# The iterated vacuum-polarization term in muonic hydrogen

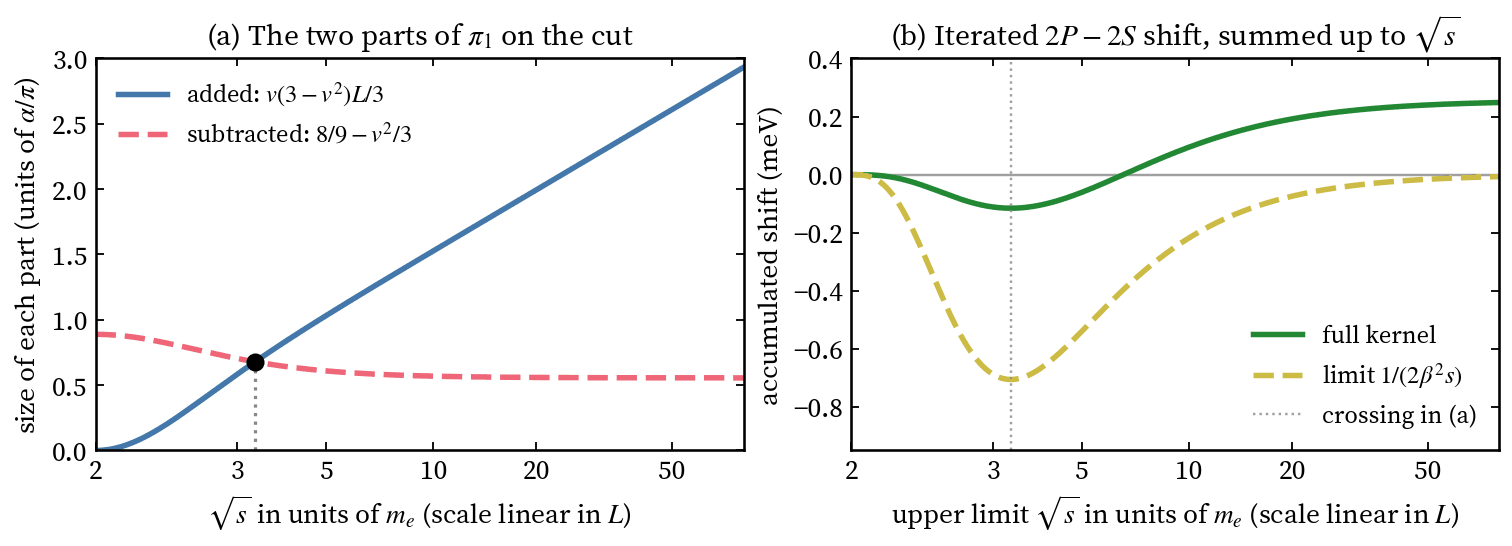

1. **Start at the black dot in (a).** Blue minus salmon is $\pi_1$, the real part of the one-electron-loop polarization at pair mass $\sqrt{s}$. Here $v=\sqrt{1-4/s}=\tanh L$, with $m_e=1$. The dot marks its change of sign.

2. **Follow the dotted line in (b).** Both curves turn there, because each integrand is $\pi_1$ times a positive weight. Changing the weight alters the depth of the minimum but cannot move it.

3. **Follow yellow to the right edge.** Its descent is repaid. Two loops on one photon line give the square of the polarization, which starts at $k^4$ in momentum transfer $k$. Its $k^2$ coefficient, the integral yellow accumulates, must vanish. This weight is the limit of a Bohr radius $\beta\gg1$ (in units of $1/m_e$).

4. **Compare green with yellow on each side of the minimum.** Green keeps about a sixth of the descent but half of the climb. Muonic hydrogen has $\beta\approx0.74$, and the full kernel multiplies yellow's weight by $[\beta\sqrt{s}/(1+\beta\sqrt{s})]^4$, which grows with $s$. The cancellation fails in favour of the positive part, so green's height at the right edge is nearly the whole iterated shift, in first order for a nonrelativistic muon and a point proton.